SINGLET–TRIPLET QUBIT UNDER COMMON MAGNET DRIFT: PROBLEM AND SOLUTION KEY

PROBLEM

Two quantum dots in a Si/SiGe heterostructure hold one electron each. The exchange coupling J is zero while the qubit evolves. The field points along z at both dots, and each electron stays in one orbital and valley state, so that the Hamiltonian is

H = ½ (E₁ σz₁ + E₂ σz₂), Eᵢ = g μB Bᵢ.

The qubit is encoded in

|S⟩ = (|↑↓⟩ − |↓↑⟩)/√2 and |T₀⟩ = (|↑↓⟩ + |↓↑⟩)/√2.

The field at dot i is Bᵢ = B̄ᵢ + D + Lᵢ. Here B̄ᵢ is the mean field, D is the drift of the magnet supply, which is the same at both dots, and Lᵢ is a local field. D, L₁ and L₂ are independent Gaussian variables of zero mean. They are constant during one run and are drawn anew for the next run (quasi-static noise).

Data of the model:
• assumed g-factor of both dots: g = 2
• assumed standard deviation of the drift D: σD = 10⁻⁵ T
• assumed standard deviation of each local field: σL = 10⁻⁶ T
• difference of the mean fields: B̄₁ − B̄₂ = 10⁻⁴ T

Write s for the standard deviation of each Zeeman energy and c for the correlation coefficient of E₁ and E₂. T2* is the time at which the Gaussian envelope of the averaged signal has fallen to 1/e. Preparation and measurement are ideal.

(a) The qubit starts in |S⟩. Find the probability of finding |S⟩ after a time t in a single run.
(b) Average over the runs and derive T2* in terms of s and c. What happens as c → 1 at fixed s?
(c) Calculate s, c and T2*. What changes if the drift σD doubles?
(d) Calculate the averaged singlet probability at t = 2000 ns.
(e) Compare T2* with that of a single spin in dot 1, and find the correlation at which the two are equal.
(f) Which c gives T2* = 20000 ns at the same s, and which σL does this require?
(g) Let the local fields vanish, and let the g-factor of dot 2 exceed that of dot 1 by an assumed Δg = 0.001. Find T2* for the drift of the data list.

SOLUTION

(a) Single run

The two product states are eigenstates of H:

H|↑↓⟩ = ½(E₁ − E₂)|↑↓⟩,
H|↓↑⟩ = −½(E₁ − E₂)|↓↑⟩.

Their splitting is δ = E₁ − E₂. The sum E₁ + E₂ drops out because both states have total spin projection zero. Acting on the encoded states,

H|S⟩ = (δ/2)|T₀⟩, H|T₀⟩ = (δ/2)|S⟩.

Within this subspace H = (δ/2)X, where X exchanges |S⟩ and |T₀⟩. Since X² = 1, the evolution operator is

exp(−iHt/ħ) = cos(δt/2ħ) − i X sin(δt/2ħ).

The amplitude for remaining in |S⟩ is cos(δt/2ħ), and its square gives

P(t) = ½ [1 + cos(δt/ħ)].

(b) Average over runs

Write δ = δ₀ + η, with the mean δ₀ = g μB (B̄₁ − B̄₂) and a Gaussian deviation η of zero mean. The variance of a difference is

σδ² = Var(E₁) + Var(E₂) − 2 Cov(E₁, E₂)
= s² + s² − 2cs²
= 2s²(1 − c).

The average of the phase factor follows by completing the square. With τ = t/ħ, the exponent in the Gaussian integral is

−η²/(2σδ²) + iητ = −(η − iσδ²τ)²/(2σδ²) − σδ²τ²/2.

The first term integrates to the normalisation of the Gaussian, so that

⟨exp(iηt/ħ)⟩ = exp[−σδ²t²/(2ħ²)] = exp[−s²(1 − c)t²/ħ²].

This average is real, hence ⟨sin(ηt/ħ)⟩ = 0, and the averaged probability is

⟨P(t)⟩ = ½ [1 + cos(δ₀t/ħ) exp(−(t/T2*)²)].

Setting the exponent of the envelope to −1 at t = T2* gives

T2* = ħ / [s √(1 − c)].

As c → 1 at fixed s, the denominator tends to zero and T2* diverges. Perfectly collective noise of equal strength on both dots shifts E₁ and E₂ by the same amount in every run and leaves δ unchanged.

(c) Numbers for the two dots

The drift and the local field are independent, so their variances add:

s = g μB √(σD² + σL²)
= 2 × (5.79 × 10⁻⁵ eV/T) × (1.005 × 10⁻⁵ T)
= 1.16 × 10⁻⁹ eV.

The drift is the one contribution shared by the two dots. The covariance is therefore (g μB σD)², and

c = σD²/(σD² + σL²) = 0.9901, 1 − c = 0.00990.

The dephasing time is

T2* = ħ/[s √(1 − c)]
= (6.58 × 10⁻¹⁶ eV s) / [(1.16 × 10⁻⁹ eV) × 0.0995]
= 5690 ns.

The product in the denominator simplifies. From the expressions for s and c,

s²(1 − c) = (g μB)² (σD² + σL²) × σL²/(σD² + σL²) = (g μB σL)²,

and therefore

T2* = ħ/(g μB σL).

The drift has cancelled. If σD doubles, s rises to 2.32 × 10⁻⁹ eV and 1 − c falls to 0.00249, while T2* stays at 5690 ns. A larger common drift raises s and c together, in such a way that s √(1 − c) is constant.

(d) Singlet probability at t = 2000 ns

The mean splitting is

δ₀ = g μB (B̄₁ − B̄₂)
= 2 × (5.79 × 10⁻⁵ eV/T) × (10⁻⁴ T)
= 1.16 × 10⁻⁸ eV.

The accumulated mean phase is

δ₀t/ħ = 35.176 rad, with cosine −0.815.

The envelope is

exp[−(t/T2*)²] = exp[−(2000 ns / 5690 ns)²] = 0.884.

Inserting both factors,

⟨P⟩ = ½ [1 + (−0.815) × (0.884)] = 0.140.

(e) Comparison with a single spin

A superposition of |↑⟩ and |↓⟩ in dot 1 acquires the relative phase E₁t/ħ. The deviation of E₁ from its mean has standard deviation s, so the Gaussian average of part (b) gives the envelope exp[−s²t²/(2ħ²)]. With the same 1/e convention,

T2*(single) = √2 ħ/s
= √2 × (6.58 × 10⁻¹⁶ eV s)/(1.16 × 10⁻⁹ eV)
= 800 ns.

The ratio of the two times is

T2*/T2*(single) = 1/√[2(1 − c)] = 7.11.

The times are equal at c = ½. For c > ½ the encoded qubit dephases more slowly than the single spin. For c < ½ it dephases faster, because the variance of the difference then exceeds s². At c = 0 its dephasing time is shorter by the factor √2.

The dephasing time of the encoded qubit stays level as the drift grows, while that of the single spin falls; the two curves cross at σD = σL, where c = ½. Both times are plotted against σD, with σL = 10⁻⁶ T and g = 2 held fixed.

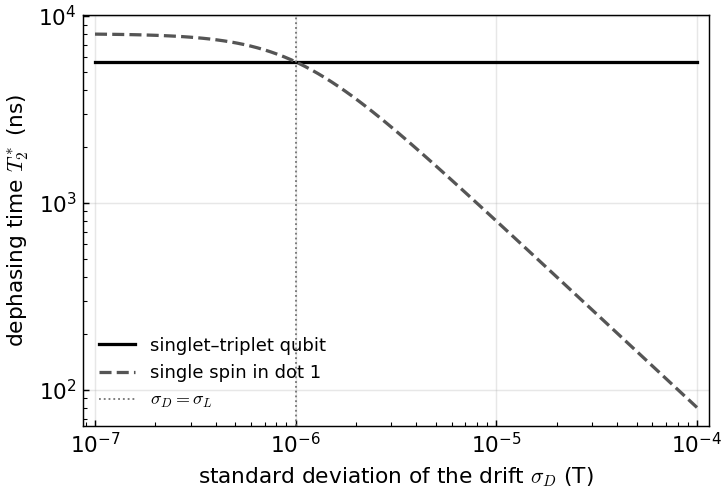

(f) Correlation for a target time

Solving the result of part (b) for the correlation gives

1 − c = [ħ/(s T2*)]²
= [(6.58 × 10⁻¹⁶ eV s) / ((1.16 × 10⁻⁹ eV) × (2.00 × 10⁻⁵ s))]²
= 8.00 × 10⁻⁴.

The required correlation is c = 0.99920. The local field follows from T2* = ħ/(g μB σL):

σL = ħ/(g μB T2*)
= (6.58 × 10⁻¹⁶ eV s) / [2 × (5.79 × 10⁻⁵ eV/T) × (2.00 × 10⁻⁵ s)]
= 2.84 × 10⁻⁷ T.

The local standard deviation has to fall by the factor 3.52, which equals the ratio of the target time to the time found in part (c). Keeping s fixed means that σD² rises by the amount by which σL² falls. Since σD does not enter T2*, the same target is reached if σD keeps its original value.

(g) Collective drift with unequal g-factors

For g-factors g₁ and g₂ the Zeeman energies have standard deviations s₁ and s₂, and the variance of their difference becomes

σδ² = s₁² + s₂² − 2c s₁s₂.

Without local fields, the deviations of E₁ and E₂ are g₁μB D and g₂μB D. Both are positive multiples of the same variable, so c = 1 and

σδ = |s₁ − s₂| = Δg μB σD
= 0.001 × (5.79 × 10⁻⁵ eV/T) × (10⁻⁵ T)
= 5.79 × 10⁻¹³ eV.

The envelope exp[−σδ²t²/(2ħ²)] reaches 1/e at

T2* = √2 ħ/σδ
= √2 × (6.58 × 10⁻¹⁶ eV s)/(5.79 × 10⁻¹³ eV)
= 0.00161 s.

This time is finite although c = 1. The divergence in part (b) thus rests on two conditions: full correlation and equal standard deviations of the two Zeeman energies.

RESULTS

(a) P(t) = ½ [1 + cos((E₁ − E₂)t/ħ)]
(b) T2* = ħ/[s √(1 − c)], divergent for c → 1 at equal, fixed s
(c) s = 1.16 × 10⁻⁹ eV, c = 0.9901, T2* = 5690 ns, unchanged when σD doubles
(d) ⟨P⟩ = 0.140
(e) T2*(single) = 800 ns; equality at c = ½
(f) c = 0.99920, σL = 2.84 × 10⁻⁷ T
(g) T2* = 0.00161 s